\section*{How long must a power-gated block stay idle before gating saves energy?}

I have a floating-point unit behind a header switch. Its rail capacitance is 500~pF, and when idle but powered it leaks 5~mA at 0.9~V. Opening the switch stops the supply current, but each sleep event costs a fixed control energy $E_s$ for driving the switch, and on wake-up the rail has to be charged again.

My first estimate was to divide $E_s$ by the leakage power. That leaves out the recharge. My second was to add the energy for charging an empty rail, but after a short sleep the rail is not empty. How do I get the break-even idle time when the virtual rail decays gradually, and how does it depend on $E_s$ when $E_s$ is small?

\section*{Answer}

Compare the energy drawn from the supply under two policies, staying powered and sleeping, over the same idle interval. With $C$ the rail capacitance, $G$ the leakage conductance and $V$ the supply voltage, the break-even time $t_b$ follows from
\begin{equation}
x_b-1+e^{-x_b}=\frac{E_s}{CV^2},\qquad x_b=\frac{G\,t_b}{C}.
\label{eq:result}
\end{equation}
For small $E_s/(CV^2)$ this gives $t_b\approx (C/G)\sqrt{2E_s/(CV^2)}$, a square root and not a proportionality. The derivation follows.

\subsection*{Premises}

\begin{enumerate}
\item The supply voltage $V$ is constant. The virtual rail, at voltage $v$ above ground, has a constant capacitance $C$ to ground.
\item The idle block does no switching. Its leakage current is linear in the rail voltage, $i=Gv$, with constant $G$. The conductance is fixed by the leakage current $I_0$ at full supply, $G=I_0/V$.
\item The open switch carries no current. The closed switch has no voltage drop in the steady state, so the rail sits at $V$ before the sleep and returns to $V$ after it.
\item Recharging the rail takes a time $t_w$ that is taken to zero.
\item One sleep event, meaning one opening and one closing of the switch, draws a control energy $E_s>0$ from the supply. This energy does not depend on the length of the sleep.
\end{enumerate}

The switch opens at time $0$ and closes at time $t$, the end of the idle interval. Under both policies the rail starts at $V$ and ends at $V$, so the energy stored on $C$ is the same at the end as at the start. The comparison of supply energies therefore needs no correction for stored energy.

\subsection*{Step 1: the cost of staying powered}

With the switch closed, the rail stays at $V$ and the leakage current is $GV$. The supply delivers this current at voltage $V$ for the time $t$:
\begin{equation}
E_{\mathrm{stay}}=GV^2t.
\label{eq:stay}
\end{equation}

\subsection*{Step 2: the decay of the virtual rail}

With the switch open, the leakage current can come from the capacitor alone. Charge conservation at the rail gives
\begin{equation}
C\frac{dv}{dt}=-Gv,\qquad v(0)=V.
\end{equation}
Separating the variables and integrating from the initial condition gives
\begin{equation}
v(t)=V e^{-t/\tau},\qquad \tau=\frac{C}{G}.
\label{eq:decay}
\end{equation}
The time constant $\tau$ sets the natural unit of time, so define $x=t/\tau=Gt/C$.

\subsection*{Step 3: the cost of the recharge}

When the switch closes, the rail must rise from $v(t)$ to $V$. The capacitor needs the charge
\begin{equation}
q=C\,[V-v(t)]=CV\left(1-e^{-x}\right).
\end{equation}
The block also leaks while the rail rises. Since the rail voltage does not exceed $V$ during this time, that extra charge is at most $GVt_w$, which vanishes as $t_w\to0$. The supply delivers $q$ at the constant voltage $V$, so the recharge energy is
\begin{equation}
E_{\mathrm{re}}=Vq=CV^2\left(1-e^{-x}\right).
\label{eq:recharge}
\end{equation}

The factor in front is $CV^2$ and not $\frac12CV^2$. A count of the heat confirms this. Write $v_1=v(t)$. During the sleep the capacitor loses the energy $\frac12C(V^2-v_1^2)$, which becomes heat in the leakage paths. During the recharge, let the switch have a resistance $R$. With the leakage left out as above, the voltage across the switch is $(V-v_1)e^{-t'/(RC)}$ at a time $t'$ after closing, and the heat in the switch is
\begin{equation}
\int_0^\infty\frac{(V-v_1)^2}{R}\,e^{-2t'/(RC)}\,dt'=\frac12C(V-v_1)^2.
\end{equation}
This does not depend on $R$, so it also holds in the limit $R\to0$ of a fast recharge. The two amounts of heat add up to
\begin{equation}
\frac12C(V^2-v_1^2)+\frac12C(V-v_1)^2=CV(V-v_1),
\end{equation}
which equals $E_{\mathrm{re}}$, as energy conservation requires for a capacitor that returns to its initial state.

\subsection*{Step 4: the balance}

Sleeping costs the recharge energy and the control energy:
\begin{equation}
E_{\mathrm{sleep}}=CV^2\left(1-e^{-x}\right)+E_s.
\end{equation}
In terms of $x$, equation~(\ref{eq:stay}) reads $E_{\mathrm{stay}}=CV^2x$. The net saving is therefore
\begin{equation}
S=E_{\mathrm{stay}}-E_{\mathrm{sleep}}=CV^2f(x)-E_s,\qquad f(x)=x-1+e^{-x}.
\label{eq:saving}
\end{equation}
Setting $S=0$ gives equation~(\ref{eq:result}).

It remains to show that there is one break-even time and that longer sleeps save energy. We have $f(0)=0$ and $f'(x)=1-e^{-x}>0$ for $x>0$, so $f$ increases strictly from zero. Since $f(x)>x-1$, it also grows without bound. Hence, for every $E_s>0$, equation~(\ref{eq:result}) has exactly one positive solution $x_b$. For $t<t_b$ the saving is negative, and for $t>t_b$ it is positive.

\subsection*{Why the saving starts so slowly}

The charge put back in Step 3 is the charge that leaked away during the sleep. The gross saving, before $E_s$ is subtracted, is thus $V$ times the reduction in leaked charge:
\begin{equation}
CV^2f(x)=V\int_0^t G\,[V-v(t')]\,dt'.
\label{eq:rate}
\end{equation}
Inserting equation~(\ref{eq:decay}) and integrating reproduces $f(x)$. At the moment the switch opens, the rail is still at $V$ and the block leaks as much as before, so the saving rate is zero. The rate grows as the rail falls. To first order in $t'$ the voltage drop is $Vt'/\tau$, and its integral grows as $t^2$. This is the origin of the square root in the break-even time.

\subsection*{Step 5: small control energy}

Write $\varepsilon=E_s/(CV^2)$ and $s=\sqrt{2\varepsilon}$. For $u>0$ we have $1-e^{-u}<u$. Integrating from $0$ to $x$ gives
\begin{equation}
f(x)<\frac{x^2}{2}.
\label{eq:upper}
\end{equation}
With $u$ in place of $x$, this inequality can be rearranged to $1-e^{-u}>u-u^2/2$. A second integration from $0$ to $x$ gives
\begin{equation}
f(x)>\frac{x^2}{2}-\frac{x^3}{6}.
\label{eq:lower}
\end{equation}
At break-even $f(x_b)=s^2/2$. Multiplying both bounds by $2/x_b^2$ and taking the square root yields, for $x_b<3$,
\begin{equation}
\sqrt{1-\frac{x_b}{3}}<\frac{s}{x_b}<1.
\label{eq:bounds}
\end{equation}
Because $f$ is continuous and strictly increasing from $f(0)=0$, $x_b\to0$ as $\varepsilon\to0$. Both bounds then tend to 1, so $x_b/s\to1$ and
\begin{equation}
t_b\approx\frac{C}{G}\sqrt{\frac{2E_s}{CV^2}}=\frac{\sqrt{2CE_s}}{I_0}
\qquad(\varepsilon\to0).
\label{eq:small}
\end{equation}
The last form uses $GV=I_0$. In this limit, a control energy four times as large doubles the break-even time. The right-hand inequality in~(\ref{eq:bounds}) also shows the sign of the error: the square-root formula gives a time that is too short.

The next terms follow from the series
\begin{equation}
2f(x)=x^2-\frac{x^3}{3}+\frac{x^4}{12}-\dots=s^2 .
\end{equation}
Insert $x_b=s+as^2+bs^3+\dots$ and compare powers of $s$. The terms in $s^3$ require $2a-\frac13=0$, so $a=\frac16$. The terms in $s^4$ require $a^2+2b-a+\frac1{12}=0$, so $b=\frac1{36}$. Thus
\begin{equation}
x_b=s+\frac{s^2}{6}+\frac{s^3}{36}+O(s^4).
\label{eq:series}
\end{equation}

\subsection*{Step 6: any control energy}

Equation~(\ref{eq:result}) can be solved in closed form. Put $u=e^{-x_b}$, so that $0<u<1$ and $x_b=1+\varepsilon-u$. Then $u=e^{-(1+\varepsilon)}e^{u}$, and multiplying by $-e^{-u}$ gives
\begin{equation}
(-u)\,e^{-u}=-e^{-(1+\varepsilon)}.
\end{equation}
The Lambert function is defined by $W(z)e^{W(z)}=z$, and its principal branch $W_0$ is the real solution with $W_0\ge-1$. Since $-u>-1$, this branch applies, $-u=W_0\!\left(-e^{-(1+\varepsilon)}\right)$, and
\begin{equation}
t_b=\frac{C}{G}\left[1+\varepsilon+W_0\!\left(-e^{-(1+\varepsilon)}\right)\right].
\label{eq:lambert}
\end{equation}

Your two estimates turn out to be bounds. Equation~(\ref{eq:result}) can be written as $x_b=\varepsilon+(1-e^{-x_b})$, and the bracket lies between 0 and 1. With $\tau\varepsilon=E_s/(GV^2)$ this means
\begin{equation}
\frac{E_s}{GV^2}<t_b<\frac{E_s+CV^2}{GV^2}.
\label{eq:naive}
\end{equation}
The left side ignores the recharge, and the right side charges an empty rail. The gap between $t_b$ and the right side is $\tau e^{-x_b}$, which vanishes as $\varepsilon\to\infty$, when the rail has time to empty before break-even.

\subsection*{Numbers for your floating-point unit}

Your data are $C=500$~pF, $I_0=5$~mA and $V=0.9$~V. You give no control energy, so I take an assumed value of $E_s=20$~pJ per sleep event. The times below are results of this model.

The linearised conductance is $G=I_0/V=5.56$~mS, and the time constant is $\tau=C/G=90$~ns. The energy scale is $CV^2=405$~pJ, so $\varepsilon=0.0494$. Solving equation~(\ref{eq:result}) gives $x_b=0.332$ and
\begin{equation}
t_b=\tau x_b=29.8\ \mathrm{ns}.
\end{equation}

The energy balance at this time reads as follows. Staying powered would draw 134.3~pJ. Sleeping draws 114.3~pJ for the recharge and 20~pJ for control, which is the same total. The rail has fallen to 0.646~V when the switch closes.

The square-root formula~(\ref{eq:small}) gives 28.3~ns, which is 5.2\% below $t_b$. Ignoring the recharge would give 4.44~ns, and charging an empty rail would give 94.4~ns. With the assumed control energy, the unit should therefore be put to sleep for idle intervals longer than 29.8~ns and left powered for shorter ones.

The break-even time is plotted against the control energy $E_s$ on logarithmic axes, with $C=500$~pF, $I_0=5$~mA and $V=0.9$~V held fixed. The full result follows the square-root formula at small $E_s$ and approaches the estimate for charging an empty rail at large $E_s$. Your two estimates enclose it throughout, but at the assumed $E_s=20$~pJ neither is close to it.

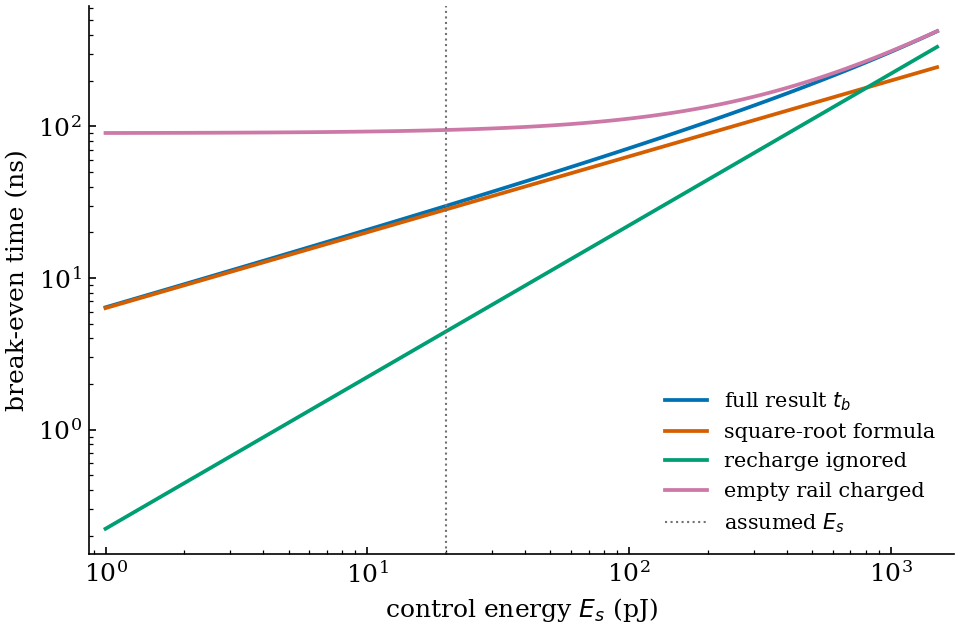

